# Response of the heavy-fermion flat band in twisted trilayer graphene

**Question.** The mirror-even sector of twisted trilayer graphene is described by the topological heavy-fermion model. We change one parameter at a time: the hybridisation $\gamma$, the velocity $v$, the conduction-band mass $M$ or the $f$ level $\epsilon$. In which direction, and by how much, do the $f$ weight, the Berry curvature and the energy of the flat band move?

## Model and conventions

Layers 1 and 3 are aligned and at equal potential, and each tunnels to the twisted layer 2 with the same matrix $T$. Layer 2 then couples to the even combination $(|1\rangle+|3\rangle)/\sqrt2$ with $\sqrt2\,T$, while the odd combination decouples. The even sector is therefore a twisted bilayer with tunnelling $\sqrt2\,T$.

We model one spin and one valley of this sector by two localised orbitals $f_\zeta$ and four conduction states $a_\zeta,b_\zeta$, with $\zeta=\pm1$. The premises are independent electrons, no $f$–$f$ hopping and a momentum-independent hybridisation. Momentum $\mathbf k=k(\cos\varphi,\sin\varphi)$ is measured from $\Gamma$, and $v$ includes $\hbar$. In the basis $(f_\zeta,a_\zeta,b_\zeta)$,

$$H_\zeta=\begin{pmatrix}\epsilon&\gamma&0\\ \gamma&0&vk\,e^{i\zeta\varphi}\\ 0&vk\,e^{-i\zeta\varphi}&0\end{pmatrix}.$$

The mass term $M(|b_+\rangle\langle b_-|+|b_-\rangle\langle b_+|)$ joins the two blocks. The signs of the basis states are chosen so that $\gamma,v>0$. A disc $k\le\Lambda$ stands for the moiré Brillouin zone.

The starting point is $M=\epsilon=0$, with the assumed values $\gamma$ = 35 meV, $v$ = 400 meV nm and $\Lambda$ = 0.4 nm⁻¹. All numbers below belong to this model.

## The flat band at the starting point

Since $\det(E-H_\zeta)=E(E^2-R^2)$ with $R=\sqrt{\gamma^2+v^2k^2}$, the energies are $0$ and $\pm R$. The zero mode has no $a$ amplitude, and its other two amplitudes must cancel in the second row: $\gamma u_f+vk\,e^{i\zeta\varphi}u_b=0$. Hence

$$u_\zeta=\frac{1}{\sqrt{k^2+k_0^2}}\begin{pmatrix}k\,e^{i\zeta\varphi}\\0\\-k_0\end{pmatrix},\qquad k_0=\frac{\gamma}{v},$$

and the $f$ weight is

$$w(k)=\frac{k^2}{k^2+k_0^2}.$$

The state is pure $b$ at $\Gamma$, half $f$ at $k=k_0$, and tends to pure $f$ at large $k$.

With the convention $\mathbf A=i\langle u|\nabla_{\mathbf k}u\rangle$ and $\Omega=\partial_xA_y-\partial_yA_x$, we get $\mathbf A=-\zeta\,w\,\nabla\varphi$ and

$$\Omega_\zeta=-\frac{\zeta}{k}\frac{dw}{dk}=-\zeta\,\frac{2k_0^2}{(k^2+k_0^2)^2}.$$

The Berry flux through the disc is $-2\pi\zeta\,w(\Lambda)$. At infinity the band projector tends to that of $f_\zeta$ in every direction, so the plane closes into a sphere with Chern number $C=-\zeta$.

With $x=\Lambda^2/k_0^2$, the disc holds the fraction $w(\Lambda)=x/(1+x)$ of the total flux. The conduction weight averaged over the disc is

$$n_c=\frac{2}{\Lambda^2}\int_0^\Lambda(1-w)\,k\,dk=\frac{\ln(1+x)}{x}.$$

## Changes 1 and 2: raise $\gamma$, or raise $v$

### Reasoning

**Raising $\gamma$.** The cancellation in the second row now needs a smaller $f$ amplitude. The $f$ weight falls at every $k>0$, and the conduction-like region around $\Gamma$ grows. The total flux stays at $2\pi C$ but spreads over an area proportional to $k_0^2$. The peak curvature should therefore fall by twice the fractional rise of $\gamma$, and more flux should leave the disc. The gap to the dispersive bands at $\Gamma$ equals $\gamma$ and rises with it.

**Raising $v$.** The wavefunction depends on $\gamma$ and $v$ through their ratio, so each of its responses reverses. The band becomes more $f$-like and its curvature gathers at $\Gamma$. The gap at $\Gamma$ does not move.

In both cases the band stays at $E=0$.

### Calculation

For a quantity $X$ define the sensitivity $S_X=\partial\ln X/\partial\ln k_0$ at fixed $k$ and $\Lambda$. Differentiation gives

$$S_w=-2(1-w),\qquad S_{|\Omega|}=2(2w-1),\qquad S_{n_c}=2\left[1-\frac{x}{(1+x)\ln(1+x)}\right].$$

Because $\ln(1+x)>x/(1+x)$, the last lies between 0 and 2.

To first order, a fractional rise $p$ of $\gamma$ changes $X$ by the fraction $S_Xp$, and the same rise of $v$ changes it by $-S_Xp$. The full changes follow by replacing $k_0$ with $k_0'=(1+p)k_0$ or $k_0'=k_0/(1+p)$. The table gives both for $p$ = 10 %, with the changes in percent.

| Quantity | Start | $\gamma$ raised, first order | $\gamma$ raised, full | $v$ raised, first order | $v$ raised, full |
|---|---|---|---|---|---|
| $k_0$ | 0.0875 nm⁻¹ | 10.0 | 10.0 | -10.0 | -9.1 |
| $w$ at the starting $k_0$ | 1/2 | -10.0 | -9.5 | 10.0 | 9.5 |
| $n_c$ | 0.148 | 13.8 | 13.9 | -13.8 | -12.5 |
| Peak curvature $2/k_0^2$ | 261 nm² | -20.0 | -17.4 | 20.0 | 21.0 |
| Flux fraction $w(\Lambda)$ | 0.954 | -0.91 | -0.95 | 0.91 | 0.80 |

The curvature response changes sign with $k$. Equating the old and new curvatures gives a crossing at $k=\sqrt{k_0k_0'}$. When $\gamma$ is raised, $|\Omega|$ falls inside 0.0918 nm⁻¹ and rises outside. When $v$ is raised, it rises inside 0.0834 nm⁻¹ and falls outside. Over the whole plane gain and loss cancel, because $C$ does not depend on $k_0$.

The momentum $k$ runs from $\Gamma$ to the edge of the disc in the plot, which shows the fractional change of $|\Omega|$ when either $\gamma$ or $v$ is raised by 10 % from $\gamma$ = 35 meV and $v$ = 400 meV nm. The first-order curves $\pm2(2w-1)p$ are mirror images and cross zero at $k_0$. The full curves start at -17.4 % for $\gamma$ and 21.0 % for $v$, and change sign just outside and just inside $k_0$, respectively.

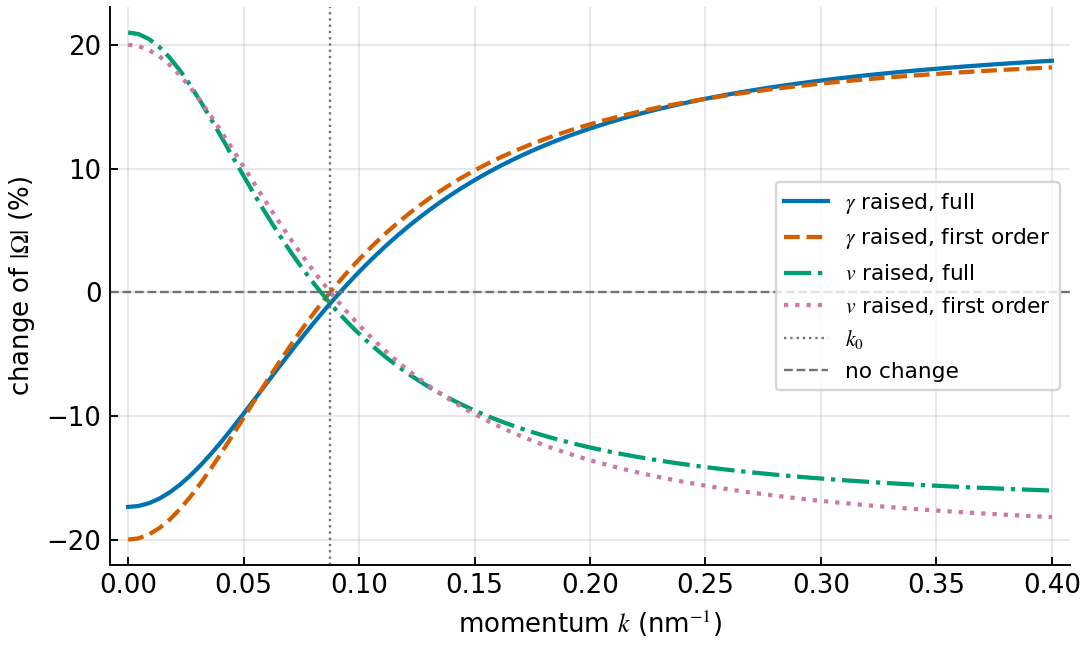

## Changes 3 and 4: switch on $M$, or raise $\epsilon$

### Reasoning

**Switching on $M>0$.** The mass acts on the $b$ component, whose weight is $1-w$. Its matrix element between $u_+$ and $u_-$ is $M(1-w)$, so the two flat bands should split to $\pm M(1-w)$. The splitting is $2M$ at $\Gamma$, is halved at $k_0$ and vanishes at large $k$.

**Raising $\epsilon$.** This acts on the $f$ component, so both bands should rise by $\epsilon w$. They stay in place at $\Gamma$, rise by $\epsilon/2$ at $k_0$ and follow the $f$ level at large $k$.

### Calculation

Absorb the phase $e^{i\zeta\varphi}$ into $f_\zeta$ and $a_\zeta$, then form the sum and difference of the two blocks, labelled $s=\pm1$. The Hamiltonian separates into

$$h_s=\begin{pmatrix}\epsilon&\gamma&0\\ \gamma&0&vk\\ 0&vk&sM\end{pmatrix}.$$

Its characteristic equation,

$$E(E-\epsilon)(E-sM)=v^2k^2(E-\epsilon)+\gamma^2(E-sM),$$

can be divided by $R^2$ and rearranged as

$$E=\epsilon w+sM(1-w)+\frac{E(E-\epsilon)(E-sM)}{R^2}.$$

The first two terms are the predictions above, and the former flat band is the middle root. Deleting the middle row and column of $h_s$ leaves $\mathrm{diag}(\epsilon,sM)$. By Cauchy's interlacing theorem for Hermitian matrices, the middle root lies between $\epsilon$ and $sM$.

Let $\Delta>0$ be whichever of $M$ and $\epsilon$ is switched on, and take $s=+1$. Then $0\le E\le\Delta$, and the last term is $-E^2(\Delta-E)/R^2$. Its magnitude is greatest at $E=2\Delta/3$, so the first-order prediction is too high by at most $4\Delta^3/(27R^2)$.

The table applies the assumed values $M$ = 5 meV and $\epsilon$ = 10 meV separately. Energies are in meV.

| $k$ | $M(1-w)$ | Middle root, $M$ on | $\epsilon w$ | Middle root, $\epsilon$ on |
|---|---|---|---|---|
| $0$ | 5.000 | 5.000 | 0 | 0 |
| $k_0$ | 2.500 | 2.494 | 5.000 | 4.950 |
| $\Lambda$ | 0.228 | 0.228 | 9.543 | 9.542 |

At $k_0$ the predictions are too high by 0.0064 meV and 0.050 meV, within the respective bounds of 0.0076 meV and 0.060 meV.

For $\epsilon=0$ the two middle roots are opposite, and reversing the sign of $M$ exchanges them. At $\Gamma$ the roots of $h_s$ are $sM$ and $\pm\gamma$. For $|M|<\gamma$ the middle roots thus reach their interlacing limits $\pm|M|$ at $\Gamma$. The pair of bands has total width $2|M|$, here 10.0 meV, independent of $\gamma$ and $v$.

Changes 3 and 4 act on complementary parts of the wavefunction, so they can compensate each other. For $\epsilon=M$ the two interlacing limits of $h_+$ coincide, and the $s=+1$ band is flat again, at $E=M$ for every $k$.